\section{Logarithmic relaxation of the floating p-GaN potential}
\label{app:relax}

\subsection{Premises and conventions}

A normally-off transistor with a p-GaN gate is considered, in which the gate metal forms a Schottky contact to the p-layer. The p-layer has no terminal of its own, so at a given gate voltage its potential is set by the charge stored on it. The following premises define the model.

\begin{enumerate}
\item The p-layer is an equipotential. Its potential $u$ and the gate potential $v$ are measured relative to the grounded source, as deviations from their equilibrium values at zero gate voltage. The drain is taken at source potential in the charge balance.

\item The p-layer couples to the gate metal through a constant capacitance per area $C_{\mathrm S}$. It couples to the grounded regions below it through a constant capacitance per area $C_{\mathrm{off}}$ while the channel under the gate is empty. The channel starts to fill at $u=u_{\mathrm{th}}>0$, and above this potential the differential capacitance to the grounded regions is the constant $C_{\mathrm{on}}$.

\item The voltage across the Schottky contact is $w=u-v$. The current density $J$ is counted positive when positive charge flows from the p-layer to the metal, which is the forward direction of a Schottky contact on a p-type layer. In the range of interest
\begin{equation}
J(w)=J_i\exp\!\left(\frac{w-U_i}{V_0}\right),
\label{eq:law}
\end{equation}
where $U_i$ is a reference voltage, $J_i>0$ is the current density at $w=U_i$, and $V_0>0$ is constant.

\item During the recovery, no charge passes between the p-layer and the regions below it.

\item The gate pulse of height $V_{\mathrm P}$ ends at $t=0$. Its falling edge is so short that the charge of the p-layer is the same before and after it. For $t>0$ the gate stays at $v=0$, except during short readings of the threshold.
\end{enumerate}

The excess potential of the p-layer during recovery is called $U(t)$. It is the value of $u$ at $v=0$, and its value just after the falling edge is chosen as the reference voltage $U_i$ in Eq.~\eqref{eq:law}.

\subsection{Stored charge and initial potential}

Let $\sigma$ be the charge per area on the p-layer in excess of its equilibrium value. By the second premise it is the sum of the charges associated with the two couplings,
\begin{equation}
\sigma(u,v)=C_{\mathrm S}(u-v)+
\begin{cases}
C_{\mathrm{off}}\,u, & u\le u_{\mathrm{th}},\\[2pt]
C_{\mathrm{off}}\,u_{\mathrm{th}}+C_{\mathrm{on}}(u-u_{\mathrm{th}}), & u\ge u_{\mathrm{th}}.
\end{cases}
\label{eq:charge}
\end{equation}
The two branches agree at $u=u_{\mathrm{th}}$, so the charge is a continuous function of the potential.

At the end of the pulse the gate is at $V_{\mathrm P}$ and the p-layer is at some potential $u_{\mathrm P}>u_{\mathrm{th}}$. The second branch then gives the stored charge
\begin{equation}
\sigma_{\mathrm P}=C_{\mathrm S}(u_{\mathrm P}-V_{\mathrm P})
+C_{\mathrm{off}}\,u_{\mathrm{th}}+C_{\mathrm{on}}(u_{\mathrm P}-u_{\mathrm{th}}).
\label{eq:qp}
\end{equation}
The falling edge changes $v$ from $V_{\mathrm P}$ to zero and leaves $\sigma_{\mathrm P}$ unchanged. At $v=0$ the function $\sigma(u,0)$ increases strictly with $u$, so the new potential is unique. Define the total capacitance per area in the off state,
\begin{equation}
C=C_{\mathrm S}+C_{\mathrm{off}} .
\label{eq:ctot}
\end{equation}
For $0<\sigma_{\mathrm P}<C\,u_{\mathrm{th}}$ the solution lies on the first branch, where $\sigma(u,0)=Cu$. Hence
\begin{equation}
U_i=\frac{\sigma_{\mathrm P}}{C},\qquad 0<U_i<u_{\mathrm{th}} .
\label{eq:ui}
\end{equation}
The p-layer is left with a positive excess potential, the channel is empty, and the Schottky contact is forward biased by $U_i$. This case is treated in what follows.

\subsection{Equation of motion and its solution}

Charge conservation on the p-layer reads $d\sigma/dt=-J$. At $v=0$ the contact voltage is $w=U$. Since $J$ is positive, $U$ falls from $U_i$ and stays below $u_{\mathrm{th}}$, so $\sigma=CU$ holds throughout the recovery. With Eq.~\eqref{eq:law} this gives
\begin{equation}
C\,\frac{dU}{dt}=-J_i\exp\!\left(\frac{U-U_i}{V_0}\right),\qquad U(0)=U_i .
\label{eq:ode}
\end{equation}
The exponential has no zero, so both sides may be divided by it. Integration from the start of the recovery to time $t$ yields
\begin{equation}
\int_{U(t)}^{U_i}\exp\!\left(\frac{U_i-U'}{V_0}\right)dU'=\frac{J_i}{C}\,t ,
\label{eq:sep}
\end{equation}
where the minus sign of Eq.~\eqref{eq:ode} has been absorbed by exchanging the limits. An antiderivative of the integrand is $-V_0\exp[(U_i-U')/V_0]$. Its value at the upper limit is $-V_0$, and therefore
\begin{equation}
V_0\left[\exp\!\left(\frac{U_i-U(t)}{V_0}\right)-1\right]=\frac{J_i}{C}\,t .
\label{eq:int}
\end{equation}
Division by $V_0$ shows that time enters through its ratio to
\begin{equation}
\tau=\frac{C V_0}{J_i} .
\label{eq:tau}
\end{equation}
Adding one and taking the logarithm gives the relaxation law
\begin{equation}
U(t)=U_i-V_0\ln\!\left(1+\frac{t}{\tau}\right).
\label{eq:main}
\end{equation}

Differentiation confirms the result. On one side, Eq.~\eqref{eq:main} gives
\begin{equation}
\frac{dU}{dt}=-\frac{V_0}{\tau+t} .
\label{eq:rate}
\end{equation}
On the other side, inserting Eq.~\eqref{eq:main} into the leakage law gives $J=J_i/(1+t/\tau)$, and $-J/C$ equals the right-hand side of Eq.~\eqref{eq:rate} because $J_i/C=V_0/\tau$.

The same relation, solved for time, states how long the p-layer takes to fall to a chosen potential $U$:
\begin{equation}
t(U)=\tau\left[\exp\!\left(\frac{U_i-U}{V_0}\right)-1\right].
\label{eq:tofu}
\end{equation}
Each further drop of $U$ by $V_0$ multiplies $t+\tau$ by $e$.

\subsection{Slope per decade and loss of memory}

From Eq.~\eqref{eq:rate} the slope on a logarithmic time axis is
\begin{equation}
\frac{dU}{d\ln t}=-V_0\,\frac{t}{t+\tau} .
\label{eq:slope}
\end{equation}
For $t\ll\tau$ the potential falls linearly in time, $U\simeq U_i-V_0t/\tau=U_i-J_it/C$, which is discharge at the initial current. For $t\gg\tau$ the slope tends to $-V_0$, so $U$ falls by $V_0\ln 10$ per decade of time. At $t=9\tau$ the slope has reached $9/10$ of this limit.

The dependence on the initial state becomes visible when the part of $J_i$ that belongs to the contact is separated from the part that belongs to the pulse. Equation~\eqref{eq:law} can be written as $J=J_{\mathrm s}\exp(w/V_0)$ with
\begin{equation}
J_{\mathrm s}=J_i\,e^{-U_i/V_0},\qquad
\tau_{\mathrm s}=\frac{CV_0}{J_{\mathrm s}}=\tau\,e^{U_i/V_0} .
\label{eq:js}
\end{equation}
For a given contact, $J_{\mathrm s}$ and $\tau_{\mathrm s}$ do not depend on the pulse. Writing $U_i=-V_0\ln(e^{-U_i/V_0})$ and combining the logarithms in Eq.~\eqref{eq:main} gives
\begin{equation}
U(t)=-V_0\ln\!\left(e^{-U_i/V_0}+\frac{t}{\tau_{\mathrm s}}\right).
\label{eq:memory}
\end{equation}
The two terms in the bracket have the ratio $t/\tau$. For $t\gg\tau$ the first term drops out and $U\simeq V_0\ln(\tau_{\mathrm s}/t)$. Pulses that leave different values of $U_i$ thus lead to the same potential at times long compared with each of their values of $\tau$.

\subsection{End of the logarithmic range}

Equation~\eqref{eq:law} gives a finite current at $w=0$, whereas the current must vanish in equilibrium. The logarithm therefore cannot continue indefinitely: Eq.~\eqref{eq:main} reaches $U=0$ at $t=\tau_{\mathrm s}-\tau$ and turns negative afterwards. To find how the relaxation ends, the leakage law is replaced by the junction form
\begin{equation}
J(w)=J_{\mathrm s}\left[\exp\!\left(\frac{w}{V_0}\right)-1\right],
\label{eq:junction}
\end{equation}
with the same $J_{\mathrm s}$ and $V_0$. It vanishes at $w=0$ and approaches Eq.~\eqref{eq:law} for $w\gg V_0$.

Let $y=U/V_0$, $x=t/\tau_{\mathrm s}$ and $\varepsilon=e^{-U_i/V_0}$. Charge conservation becomes
\begin{equation}
\frac{dy}{dx}=-(e^{y}-1).
\label{eq:odey}
\end{equation}
Since $1/(e^y-1)=e^{-y}/(1-e^{-y})$ is the derivative of $\ln(1-e^{-y})$, integration from $y(0)=U_i/V_0$ gives
\begin{equation}
\ln\!\left(1-e^{-y}\right)=\ln(1-\varepsilon)-x ,
\end{equation}
and the potential that follows from the junction form is
\begin{equation}
U_{\mathrm J}(t)=-V_0\ln\!\left[1-(1-\varepsilon)\,e^{-t/\tau_{\mathrm s}}\right].
\label{eq:full}
\end{equation}
For $t\gg\tau_{\mathrm s}$ the exponential is small and $U_{\mathrm J}\simeq V_0(1-\varepsilon)e^{-t/\tau_{\mathrm s}}$. The logarithmic decay thus passes into an exponential one with time constant $\tau_{\mathrm s}$.

The difference between the two solutions can be bounded. From Eqs.~\eqref{eq:memory} and \eqref{eq:full},
\begin{equation}
\frac{U_{\mathrm J}-U}{V_0}=\ln\frac{\varepsilon+x}{1-(1-\varepsilon)e^{-x}} .
\label{eq:diff}
\end{equation}
The inequality $e^{-x}\ge 1-x$ shows that the denominator is at most $\varepsilon+(1-\varepsilon)x$, which does not exceed $\varepsilon+x$. The difference is therefore not negative. For the upper bound, multiply the denominator by $e^x$ and subtract the product from the numerator:
\begin{equation}
(\varepsilon+x)-e^{x}\left[1-(1-\varepsilon)e^{-x}\right]=1+x-e^{x}\le 0 .
\label{eq:bound0}
\end{equation}
The fraction in Eq.~\eqref{eq:diff} is thus at most $e^x$, and
\begin{equation}
0\le U_{\mathrm J}(t)-U(t)\le V_0\,\frac{t}{\tau_{\mathrm s}} .
\label{eq:bound}
\end{equation}
For a contact that obeys Eq.~\eqref{eq:junction}, the logarithmic law holds to within a small fraction of $V_0$ as long as $t\ll\tau_{\mathrm s}$. A clear logarithmic range, $\tau\ll t\ll\tau_{\mathrm s}$, exists if $U_i$ is several times $V_0$, because $\tau_{\mathrm s}/\tau=e^{U_i/V_0}$.

\subsection{Threshold drift}

The threshold voltage is read at time $t$ by a gate ramp that starts at $v=0$ and is short enough to leave the stored charge $\sigma=CU(t)$ unchanged. Before the channel fills, Eq.~\eqref{eq:charge} requires
\begin{equation}
C_{\mathrm S}(u-v)+C_{\mathrm{off}}\,u=C\,U(t)
\quad\Longrightarrow\quad
u=U(t)+\frac{C_{\mathrm S}}{C}\,v .
\label{eq:divider}
\end{equation}
The threshold $V_{\mathrm{th}}$ is the gate voltage at which $u=u_{\mathrm{th}}$. Therefore
\begin{equation}
V_{\mathrm{th}}(t)=\frac{C}{C_{\mathrm S}}\left[u_{\mathrm{th}}-U(t)\right]
=V_{\mathrm{th}}^{\mathrm{eq}}-\frac{C}{C_{\mathrm S}}\,U(t),
\qquad
V_{\mathrm{th}}^{\mathrm{eq}}=\frac{C}{C_{\mathrm S}}\,u_{\mathrm{th}} .
\label{eq:vth}
\end{equation}
A positive excess potential lowers the threshold, and the factor $C/C_{\mathrm S}=1+C_{\mathrm{off}}/C_{\mathrm S}$ arises because only part of the gate voltage reaches the p-layer. Inserting Eq.~\eqref{eq:main} gives the drift
\begin{equation}
V_{\mathrm{th}}(t)-V_{\mathrm{th}}(0)=\frac{C}{C_{\mathrm S}}\,V_0\ln\!\left(1+\frac{t}{\tau}\right).
\label{eq:drift}
\end{equation}
The threshold rises back towards its equilibrium value, and for $t\gg\tau$ it does so by
\begin{equation}
S=\frac{C}{C_{\mathrm S}}\,V_0\ln 10
\label{eq:S}
\end{equation}
per decade of time, while Eq.~\eqref{eq:law} holds.

The condition on the reading time $t_{\mathrm r}$ follows from the same model. During the ramp the contact voltage is $w=u-v=U-(C_{\mathrm{off}}/C)v\le U$, so the leakage of Eq.~\eqref{eq:law} does not exceed its value just before the reading. By Eq.~\eqref{eq:rate}, the reading then lowers the stored potential $\sigma/C$ by at most $V_0t_{\mathrm r}/(\tau+t)$. This is small compared with $V_0$ if $t_{\mathrm r}\ll\tau+t$.

\subsection{Numerical illustration: recovery after a gate pulse}

A model transistor recovers at 300 K from a gate pulse of 6 V. All its device parameters are assumed. The capacitances per area are $C_{\mathrm S}=$ 200 nF/cm$^2$, $C_{\mathrm{off}}=$ 50 nF/cm$^2$ and $C_{\mathrm{on}}=$ 400 nF/cm$^2$. The channel starts to fill at $u_{\mathrm{th}}=$ 1.2 V, and the p-layer is at $u_{\mathrm P}=$ 3 V at the end of the pulse. The contact has $V_0=nk_{\mathrm B}T/q$, with $q$ the elementary charge and an assumed ideality factor $n=$ 2. The assumed prefactor in Eq.~\eqref{eq:law} is $J_i=$ 0.1 mA/cm$^2$.

Equation~\eqref{eq:qp} gives a stored charge of 180 nC/cm$^2$. With $C=$ 250 nF/cm$^2$, the excess potential after the falling edge is $U_i=$ 0.720 V, which lies between zero and $u_{\mathrm{th}}$ as required. The voltage scale is $V_0=$ 51.7 mV, and the two time constants are
\begin{equation}
\tau=\frac{CV_0}{J_i},\qquad \tau_{\mathrm s}=\tau\,e^{U_i/V_0},
\end{equation}
with the values $\tau=$ 0.129 ms and $\tau_{\mathrm s}=$ 144 s. The equilibrium threshold is 1.50 V, and just after the pulse the threshold is 0.600 V. Its asymptotic drift in the logarithmic range is $S=$ 149 mV per decade.

The table lists the excess potential from the logarithmic law, Eq.~\eqref{eq:main}, the potential from the junction form, Eq.~\eqref{eq:full}, and the threshold obtained from each through Eq.~\eqref{eq:vth}.

\begin{center}
\begin{tabular}{rrrrr}
\hline
$t$ & $U$ (mV) & $U_{\mathrm J}$ (mV) & $V_{\mathrm{th}}$ from $U$ (V) & $V_{\mathrm{th}}$ from $U_{\mathrm J}$ (V)\\
\hline
1 ms & 608 & 608 & 0.740 & 0.740\\
100 ms & 376 & 376 & 1.03 & 1.03\\
10 s & 138 & 140 & 1.33 & 1.33\\
100 s & 19.0 & 35.8 & 1.48 & 1.46\\
\hline
\end{tabular}
\end{center}

At 10 s the two potentials differ by 1.78 mV, within the bound of 3.58 mV from Eq.~\eqref{eq:bound}. At 100 s they differ by 16.9 mV, and the bound is 35.8 mV. In this model the threshold at 10 s is still 175 mV below its equilibrium value according to the junction form.

The end of the logarithmic range, where Eq.~\eqref{eq:main} gives way to Eq.~\eqref{eq:full}, is illustrated by plotting both potentials against time for the model transistor, with $U_i=$ 0.720 V and $V_0=$ 51.7 mV held fixed. Both curves stay close to $U_i$ for $t\ll\tau$ and then fall together along a straight line on the logarithmic time axis. They separate as $t$ approaches $\tau_{\mathrm s}$, where the logarithmic law continues to negative values while the junction form levels off towards zero.

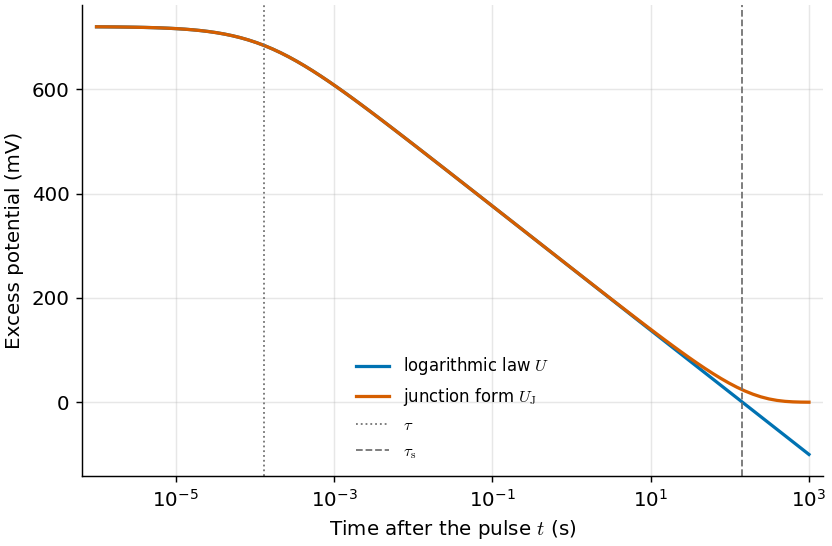

